\section*{Removal data and the Prony theorem}

Set $\hbar=1$. Let $|\Psi_0\rangle$ be the normalised $N$-electron ground state, of energy $\mathcal E_0$, of a Hamiltonian $\hat H$ in a finite basis of orthonormal orbitals, and let $c_\nu$ remove a spin-up electron from orbital $\nu$. The removal correlation function is
\begin{equation}\label{eq:corr}
C(\tau)=\sum_\nu\langle\Psi_0|c_\nu^\dagger\,e^{-\tau(\hat H-\mathcal E_0)}\,c_\nu|\Psi_0\rangle .
\end{equation}
Inserting the $(N-1)$-electron eigenstates $|m\rangle$ gives one exponential per state, with removal energy $\mathcal E_m-\mathcal E_0$ and weight $\sum_\nu|\langle m|c_\nu|\Psi_0\rangle|^2\ge0$. Merge terms of equal energy, drop those of zero weight, and order the remaining $M$ energies as $E_1<\dots<E_M$, with weights $a_j$. The lowest, $E_1$, is the edge of the spectrum. On the grid $\tau=k\Delta\tau$, with $\Delta\tau>0$ and $k=0,1,2,\dots$,
\begin{equation}\label{eq:data}
C_k=\sum_{j=1}^M a_jx_j^k,\qquad x_j=e^{-E_j\Delta\tau},\qquad x_1>\dots>x_M>0 .
\end{equation}
The $x_j$ are called nodes. The Laplace transform of $C$ is $\sum_j a_j/(s+E_j)$, so continuing $C$ analytically amounts to finding its poles and weights.

Auxiliary-field quantum Monte Carlo (AFQMC) writes the propagator in \eqref{eq:corr} as an average of one-body propagators over random fields and samples those fields. We model its output as $C_k+\delta C_k$, where $\delta C_k$ collects all errors.

From the $2n$ noise-free values $C_0,\dots,C_{2n-1}$ form the $n\times n$ Hankel matrices and their pencil,
\begin{equation}\label{eq:pencil}
H_0=[C_{k+l}],\qquad H_1=[C_{k+l+1}],\qquad H_1v=xH_0v ,
\end{equation}
with $k,l=0,\dots,n-1$. Define two linear functionals on polynomials, and the Lagrange polynomials of the nodes, by
\begin{equation}\label{eq:defs}
L[x^k]=C_k,\qquad \delta L[x^k]=\delta C_k,\qquad
\ell_j(x)=\prod_{i\ne j}\frac{x-x_i}{x_j-x_i}.
\end{equation}
Thus $\ell_j$ has degree $M-1$ and $\ell_j(x_i)=\delta_{ij}$.

\begin{quote}
\textbf{Predict.} Count the unknowns in \eqref{eq:data}. At which size $n$ should the pencil determine the whole spectrum?
\end{quote}

There are $2M$ unknowns and the pencil holds $2n$ data, which suggests $n=M$. The theorem confirms this for distinct nodes and nonzero real weights.

\begin{enumerate}
\item[(a)] \emph{Rank.} For every $n\ge M$, $H_0$ has rank $M$.
\item[(b)] \emph{Pole recovery.} For $n=M$, the eigenvalues of the pencil are $x_1,\dots,x_M$.
\item[(c)] \emph{Quadrature and bound.} If all $a_j>0$ and $n\le M$, the pencil has $n$ distinct eigenvalues $y_1>\dots>y_n$ in $[x_M,x_1]$, and there are weights $w_i>0$ with
\begin{equation}\label{eq:gauss}
C_k=\sum_{i=1}^n w_iy_i^k,\qquad k=0,\dots,2n-1 .
\end{equation}
This is the $n$-point Gauss quadrature of the spectrum. Its lowest energy obeys
\begin{equation}\label{eq:bound}
E^{(n)}\equiv-\frac{\ln y_1}{\Delta\tau}\ge E_1 ,
\end{equation}
with equality for $n=M$ and strict inequality for $n<M$.
\item[(d)] \emph{Conditioning.} For $n=M$ and to first order in the errors,
\begin{equation}\label{eq:sens}
\delta x_j=\frac{\delta L[f_j]}{a_j},\qquad f_j(x)=(x-x_j)\,\ell_j(x)^2 .
\end{equation}
\end{enumerate}

\section*{Route A: matrix factorisation and Rayleigh--Ritz}

\subsection*{A1. Rank}

\begin{quote}
\textbf{Predict.} Write $C_{k+l}=\sum_j x_j^k\,a_j\,x_j^l$. Which product of three matrices is this, and what changes for $H_1$?
\end{quote}

Let $V$ be the $n\times M$ Vandermonde matrix $V_{kj}=x_j^k$, and put $A=\mathrm{diag}(a_j)$ and $X=\mathrm{diag}(x_j)$. Then
\begin{equation}\label{eq:fact}
H_0=VAV^{T},\qquad H_1=VAXV^{T}.
\end{equation}
For $n\ge M$ the first $M$ rows of $V$ have determinant $\prod_{i<j}(x_j-x_i)\ne0$. Hence $V^T$ maps onto $\mathbb R^M$, $A$ is invertible, and $V$ is one-to-one. The range of $H_0$ has dimension $M$, which is (a).

\subsection*{A2. Poles}

For $n=M$, $V$ is square and invertible, and $H_1-xH_0=VA(X-x)V^T$. Taking determinants,
\begin{equation}\label{eq:det}
\det(H_1-xH_0)=\prod_{i<j}(x_i-x_j)^2\prod_{j=1}^M a_j\,(x_j-x).
\end{equation}
The roots are the nodes, which is (b). The weights follow from the first $M$ data, by solving $\sum_jV_{kj}a_j=C_k$. With $e_j$ the $j$th unit vector, the eigenvectors $v_j$ can be normalised so that
\begin{equation}\label{eq:vec}
V^Tv_j=e_j,\qquad v_j^TH_0v_j=a_j .
\end{equation}

\subsection*{A3. Quadrature}

Now let all $a_j>0$ and $n\le M$. The vector $b=(\sqrt{a_1},\dots,\sqrt{a_M})^T$ is real, and $C_k=b^TX^kb$. The columns of $B=A^{1/2}V^T$ are $b,Xb,\dots,X^{n-1}b$. They are independent, because any $n$ rows of $V^T$ form an invertible Vandermonde matrix. Call their span the Krylov space $\mathcal K_n$.

\begin{quote}
\textbf{Predict.} Equation \eqref{eq:fact} now reads $H_0=B^TB$ and $H_1=B^TXB$. Which variational problem has these as its overlap and operator matrices?
\end{quote}

It is the Rayleigh--Ritz problem for $X$ in $\mathcal K_n$. Let $P$ be the orthogonal projector onto $\mathcal K_n$, and let $T=PXP$ act in that space. For $z=Bv$, the equation $Tz=yz$ is equivalent to $B^T(X-y)Bv=0$, which is the pencil.

Each of $b,\dots,X^{n-1}b$ lies in $\mathcal K_n$, so induction gives $T^kb=X^kb$ for $k\le n-1$. For $k,l\le n-1$ it follows that
\begin{equation}
b^TT^{k+l+1}b=(X^kb)^TX\,(X^lb)=C_{k+l+1}.
\end{equation}
Together with $b^Tb=C_0$, this covers all $2n$ data. Expanding $b$ in orthonormal eigenvectors $z_i$ of the symmetric operator $T$ gives \eqref{eq:gauss}, with $w_i=(z_i^Tb)^2$. If a weight vanished or two $y_i$ coincided, $H_0$ would be a sum of fewer than $n$ matrices of rank one. But $B^TB$ has rank $n$, so the $y_i$ are distinct and the $w_i$ positive.

\subsection*{A4. Bound}

\begin{quote}
\textbf{Predict.} Can the largest Ritz value exceed $x_1$? Which way does the inequality point after conversion to energy?
\end{quote}

A Rayleigh quotient of $X$ is a weighted mean of the nodes. Hence all $y_i$ lie in $[x_M,x_1]$, and
\begin{equation}
y_1=\max_{0\ne z\in\mathcal K_n}\frac{z^TXz}{z^Tz}\le x_1 .
\end{equation}
The function $-\ln y$ decreases, which gives \eqref{eq:bound}. Equality requires $e_1\in\mathcal K_n$, and this holds for $n=M$. For $n<M$, a relation $Bv=e_1$ would make $M-1\ge n$ components of $V^Tv$ vanish and so force $v=0$, a contradiction. This completes (c).

\subsection*{A5. Sensitivity}

Return to $n=M$ and weights of either sign. The eigenvalues are simple and $H_0$ is invertible, so eigenvalues and eigenvectors vary smoothly with the data. To first order,
\begin{equation}
(\delta H_1-x_j\,\delta H_0-\delta x_j\,H_0)\,v_j+(H_1-x_jH_0)\,\delta v_j=0 .
\end{equation}

\begin{quote}
\textbf{Predict.} Which multiplication removes the unknown $\delta v_j$?
\end{quote}

Multiply from the left by $v_j^T$. The pencil is symmetric, so the last term vanishes, and \eqref{eq:vec} gives
\begin{equation}\label{eq:pert}
a_j\,\delta x_j=v_j^T(\delta H_1-x_j\,\delta H_0)\,v_j .
\end{equation}
The condition $V^Tv_j=e_j$ says that the polynomial $\sum_k(v_j)_kx^k$ equals $\delta_{ij}$ at $x_i$, so it is $\ell_j$. The right side of \eqref{eq:pert} is therefore
\begin{equation}
\sum_{k,l}(v_j)_k(v_j)_l\,(\delta C_{k+l+1}-x_j\,\delta C_{k+l})=\delta L[(x-x_j)\ell_j^2],
\end{equation}
which is (d).

\section*{Route B: zeros of polynomials and interpolation}

\subsection*{B1. Rank}

Start again from \eqref{eq:data}, which says that $L[f]=\sum_ja_jf(x_j)$ for every polynomial $f$. Identify a column $(p_0,\dots,p_{n-1})^T$ with the polynomial $p(x)=\sum_kp_kx^k$. For $p$ and $q$ of degree below $n$,
\begin{equation}\label{eq:forms}
q^TH_0\,p=L[qp],\qquad q^TH_1\,p=L[xqp].
\end{equation}

\begin{quote}
\textbf{Predict.} Let $n\ge M$ and $H_0p=0$. Which choice of $q$ isolates a single node, and what does it tell you about $p$?
\end{quote}

The choice $q=\ell_j$ is allowed because $M-1<n$, and it gives $a_jp(x_j)=0$. So $p$ vanishes at every node and is divisible by the Prony polynomial
\begin{equation}
\Pi(x)=\prod_{j=1}^M(x-x_j).
\end{equation}
Conversely, a multiple of $\Pi$ makes $L[qp]$ vanish for every $q$. The multiples of degree below $n$ form a space of dimension $n-M$. This is the kernel of $H_0$, so the rank is $M$, which is (a).

\subsection*{B2. Poles}

Let $n=M$. By \eqref{eq:forms}, a nonzero $p$ is an eigenvector with eigenvalue $y$ when $L[q\,(x-y)p]=0$ for all $q$ of degree below $M$. Taking $q=\ell_j$ shows that $(x-y)p$ vanishes at every node. Its degree is at most $M$, so it is a nonzero constant times $\Pi$, and $y$ is one of the nodes. Conversely, $p=\Pi/(x-x_j)$ is an eigenvector with eigenvalue $x_j$. This proves (b), and the weights are $a_j=L[\ell_j]$.

\subsection*{B3. Zeros and the bound}

Let all $a_j>0$. For $n=M$, step B2 already gives (c), with $y_i=x_i$ and $w_i=a_i$, so take $n<M$. A nonzero polynomial of degree below $M$ cannot vanish at all nodes. Hence $L[qp]$ is a scalar product on such polynomials, and $H_0$ is invertible. Gram--Schmidt orthogonalisation yields a monic polynomial $\pi_n$ of degree $n$ with
\begin{equation}\label{eq:orth}
L[q\,\pi_n]=0\qquad\text{for}\quad\deg q<n .
\end{equation}

\begin{quote}
\textbf{Predict.} Suppose $\pi_n$ changed sign fewer than $n$ times between $x_M$ and $x_1$. Can you build a $q$ that violates \eqref{eq:orth}?
\end{quote}

Let $q$ be the product of the factors $x-\xi$ over the points $\xi$ of the open interval $(x_M,x_1)$ where $\pi_n$ changes sign, with $q=1$ if there are none. Then $q\pi_n$ keeps one sign on $[x_M,x_1]$. If $\deg q<n$, equation \eqref{eq:orth} sets a sum of terms of one sign to zero, so each $q(x_j)\pi_n(x_j)$ vanishes. Every zero of $q$ is a zero of $\pi_n$, so $\pi_n$ would have $M>n$ zeros, which is impossible.

Thus $\pi_n$ has $n$ simple zeros, $x_1>y_1>\dots>y_n>x_M$. By \eqref{eq:forms} and \eqref{eq:orth}, each $\pi_n/(x-y_i)$ is an eigenvector of the pencil with eigenvalue $y_i$, and these exhaust its $n$ eigenvalues. The inequality $y_1<x_1$ is the strict form of \eqref{eq:bound}.

\subsection*{B4. Quadrature}

\begin{quote}
\textbf{Predict.} Divide a polynomial $f$ of degree at most $2n-1$ by $\pi_n$. Which part of it does $L$ see?
\end{quote}

Write $f=q\pi_n+\rho$, with $q$ and $\rho$ of degree below $n$. By \eqref{eq:orth}, $L[f]=L[\rho]$. The remainder agrees with $f$ at the $y_i$, so $\rho=\sum_if(y_i)\lambda_i$, where the $\lambda_i$ are the Lagrange polynomials of the points $y_i$. Therefore
\begin{equation}
L[f]=\sum_{i=1}^nw_if(y_i),\qquad w_i=L[\lambda_i].
\end{equation}
The choice $f=x^k$ gives \eqref{eq:gauss}. The choice $f=\lambda_i^2$, of degree $2n-2$, gives $w_i=L[\lambda_i^2]>0$. This completes (c).

\subsection*{B5. Sensitivity}

Take $n=M$ and weights of either sign, and vary the nodes and weights in \eqref{eq:data}. For any $f$ of degree at most $2M-1$, to first order,
\begin{equation}\label{eq:var}
\delta L[f]=\sum_{i=1}^M\bigl[f(x_i)\,\delta a_i+a_if'(x_i)\,\delta x_i\bigr].
\end{equation}

\begin{quote}
\textbf{Predict.} Which values and slopes must $f$ have at the nodes to leave just the term in $\delta x_j$?
\end{quote}

It must vanish at all nodes and have zero slope at all but $x_j$. The Hermite interpolation polynomial $f_j=(x-x_j)\ell_j^2$ does this, with $f_j'(x_j)=1$ and degree $2M-1$. Hence $\delta L[f_j]=a_j\,\delta x_j$.

It remains to show that every small data error arises from such a variation. If $\delta L=0$, the polynomials $f_j$ give $\delta x_j=0$, and then $f=\ell_j$ in \eqref{eq:var} gives $\delta a_j=0$. The Jacobian from the $2M$ parameters to the $2M$ data is thus invertible. By the inverse function theorem, nearby data are again sums of $M$ terms, whose nodes the pencil returns by B2. This proves (d).

\section*{Consequences of the theorem}

\begin{quote}
\textbf{Predict.} For positive weights and $n<M$, can two more noise-free data raise the estimate of the edge?
\end{quote}

They lower it. The $(n+1)$-point rule is itself a positive spectrum with $n+1$ nodes, and it shares the first $2n$ data. Applying (c) to it gives $E^{(n)}>E^{(n+1)}$, so the estimates descend to $E^{(M)}=E_1$.

Next write $f_j=\sum_kf_{jk}x^k$. Since $\delta E_j=-\delta x_j/(x_j\Delta\tau)$, equation \eqref{eq:sens} becomes
\begin{equation}\label{eq:dE}
\delta E_j=-\frac{1}{a_jx_j\Delta\tau}\sum_{k=0}^{2M-1}f_{jk}\,\delta C_k .
\end{equation}

\begin{quote}
\textbf{Predict.} If $|\delta C_k|\le\epsilon$ for all $k$, which pattern of signs does the most harm?
\end{quote}

All zeros of $f_j$ are positive, so its coefficients alternate in sign, and $\sum_k|f_{jk}|=|f_j(-1)|$. Alternating errors therefore attain the first-order bound
\begin{equation}\label{eq:kappa}
|\delta E_j|\le\kappa_j\epsilon,\qquad
\kappa_j=\frac{1+x_j}{|a_j|\,x_j\,\Delta\tau}\prod_{i\ne j}\left(\frac{1+x_i}{x_j-x_i}\right)^2 .
\end{equation}
The amplification is inversely proportional to the weight and to the squared distance from each other node. As $\Delta\tau\to0$ the nodes crowd towards $1$, and
\begin{equation}
\kappa_j\sim\frac{2^{2M-1}}{|a_j|\,\Delta\tau^{2M-1}\prod_{i\ne j}(E_i-E_j)^2}.
\end{equation}
If all removal energies are positive, each factor of the product in \eqref{eq:kappa} exceeds $1$. Then $\kappa_j>e^{E_j\Delta\tau}/(|a_j|\Delta\tau)$, which diverges for long steps. At fixed $\epsilon$, a finite step therefore minimises the bound.

Errors also affect the rank. The spectral norm of $\delta H_0$ is at most $n\epsilon$, so by Weyl's inequality no eigenvalue of $H_0$ moves by more than $n\epsilon$. The number of eigenvalues of the noisy matrix whose modulus exceeds $n\epsilon$ is thus a lower bound on $M$.

\section*{The removal spectrum of minimal-basis H$_2$}

Model the process gas H$_2$ with fixed nuclei and two real orbitals, the even bonding orbital $g$ and the odd antibonding orbital $u$. Energies are in hartree and times in inverse hartree. The nuclear repulsion cancels in removal energies and is omitted. We assume one-electron energies $h_g=-1.25$ and $h_u=-0.50$, a repulsion $J=0.70$ within either orbital, and an exchange integral $K=0.20$. All numbers below belong to this model.

The two closed-shell determinants have even parity, and in their basis
\begin{equation}
\hat H=\begin{pmatrix}2h_g+J&K\\K&2h_u+J\end{pmatrix}.
\end{equation}
With $d=h_u-h_g$ and $r=\sqrt{d^2+K^2}$, the lower eigenvalue is $\mathcal E_0=h_g+h_u+J-r=-1.8262$. The open-shell states have odd parity and, the repulsion being positive, energies of at least $h_g+h_u=-1.75$. So $\mathcal E_0$ is the ground-state energy.

\begin{quote}
\textbf{Predict.} How many poles does \eqref{eq:corr} have here, and what happens to their weights as $K\to0$?
\end{quote}

The remaining electron occupies $g$ or $u$, so $M=2$. The weights are the squared coefficients of the two determinants:
\begin{equation}
E_1=h_g-\mathcal E_0,\qquad E_2=h_u-\mathcal E_0,\qquad a_{1,2}=\frac12\left(1\pm\frac dr\right).
\end{equation}
The main line has $E_1=0.5762$ and $a_1=0.9831$. The satellite has $E_2=1.3262$ and $a_2=0.0169$, a weight that vanishes as $K\to0$. With $\Delta\tau=1$, the noise-free data are $C_0=1$ and
\begin{equation}
C_1=0.55701872,\qquad C_2=0.31172940,\qquad C_3=0.17484690.
\end{equation}

The one-point rule has $y_1=C_1/C_0$ and gives $E^{(1)}=0.5852$, above the edge by 0.0089. For $n=2$ the determinant of the pencil vanishes when
\begin{equation}\label{eq:quad}
(C_0C_2-C_1^2)\,x^2-(C_0C_3-C_1C_2)\,x+(C_1C_3-C_2^2)=0 .
\end{equation}
The roots 0.56203 and 0.26548 return both removal energies.

Now assume AFQMC errors bounded by $\epsilon=0.00001$. For $n=3$, the noise-free $H_0$ has eigenvalues 1.4081, 0.00177 and zero. The second exceeds $6\epsilon$, so it stays above the threshold $3\epsilon$ under any such errors, and the satellite is detected.

\begin{quote}
\textbf{Predict.} Which energy is more sensitive to the errors, and can the computed edge fall below the true one?
\end{quote}

Equation \eqref{eq:kappa} gives $\kappa_1\epsilon=0.000515$ and $\kappa_2\epsilon=0.0783$. The satellite is more sensitive by the factor
\begin{equation}
\frac{\kappa_2}{\kappa_1}=\frac{a_1x_1(1+x_1)}{a_2x_2(1+x_2)}=152.
\end{equation}
Since $f_j(-1)<0$, the errors $\delta C_k=-(-1)^k\epsilon$ give $\delta E_j=-\kappa_j\epsilon$ to first order. Solving the perturbed pencil without linearising gives shifts of $-0.000564$ for the edge and $-0.0766$ for the satellite. The computed edge lies below $E_1$, so data errors can break \eqref{eq:bound}.

The step that minimises $\kappa_2$ is $\Delta\tau=1.20$. A step of 0.1 makes $\kappa_2$ larger than that minimum by a factor of 139.

A single minimum separates the $\Delta\tau^{-3}$ rise of each amplification at short steps, where the nodes crowd together, from its exponential rise at long steps, where they approach zero. The figure shows $\kappa_1$ and $\kappa_2$ from \eqref{eq:kappa} against $\Delta\tau$, with the energies and weights of the model held fixed, together with the short-step limit $\kappa_2\sim 8/(a_2d^2\Delta\tau^3)$. The satellite, with its weight of only 0.0169, is more sensitive than the edge at every step.

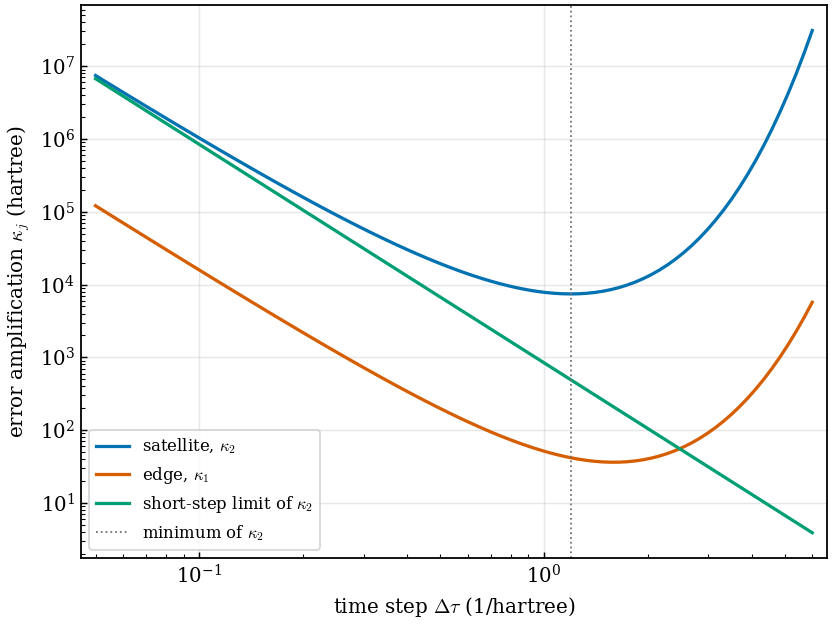

\section*{What each route assumes}

Both routes assume an equally spaced grid, distinct nodes and nonzero weights. Parts (a) to (c) concern noise-free data. Part (d) is a first-order statement for a pencil of size $n=M$, and its form \eqref{eq:kappa} also uses the positivity of the nodes. Neither route uses the signs of the weights for (a), (b) or (d).

\begin{quote}
\textbf{Predict.} In the H$_2$ model, subtract the $u$ term of \eqref{eq:corr} from the $g$ term instead of adding it. Which parts of the theorem survive?
\end{quote}

The weights become $a_1$ and $-a_2$, so (a), (b) and (d) still hold. The one-point node, however, becomes
\begin{equation}
\frac{a_1x_1-a_2x_2}{a_1-a_2}=x_1+\frac{a_2(x_1-x_2)}{a_1-a_2}>x_1 .
\end{equation}
Its energy, 0.5670, lies below the edge. Positivity of the weights cannot be dropped from (c).

\textbf{Route A} assumes a finite $M$ in order to factorise the Hankel matrices, and it rests on the Vandermonde determinant. Positivity enters through the real vector $b$, which makes $H_0$ an overlap matrix and allows the spectral theorem and the Rayleigh--Ritz principle to be used. Its sensitivity step needs a symmetric pencil with simple eigenvalues and invertible $H_0$. The Hankel form of the errors enters after \eqref{eq:pert}, so that equation holds for arbitrary small perturbations of the two matrices.

\textbf{Route B} assumes that the matrix entries are values of one linear functional, and it rests on polynomial division, interpolation and the counting of zeros. Its sensitivity step uses the inverse function theorem and treats errors of the $2M$ data, which preserve the Hankel form. Positivity enters through one property: a nonzero polynomial of one sign, of the kind built in B3 and B4, has a nonzero value of $L$ of that same sign. That property also holds when $L[f]=\int f\,d\mu$ for a finite positive measure $\mu$ whose support has infinitely many points and lies in $[0,e^{-E_1\Delta\tau}]$. Steps B3 and B4, applied on that interval, then give the Gauss quadrature and the strict bound $E^{(n)}>E_1$ for every $n$, including for a continuous spectrum with edge $E_1$.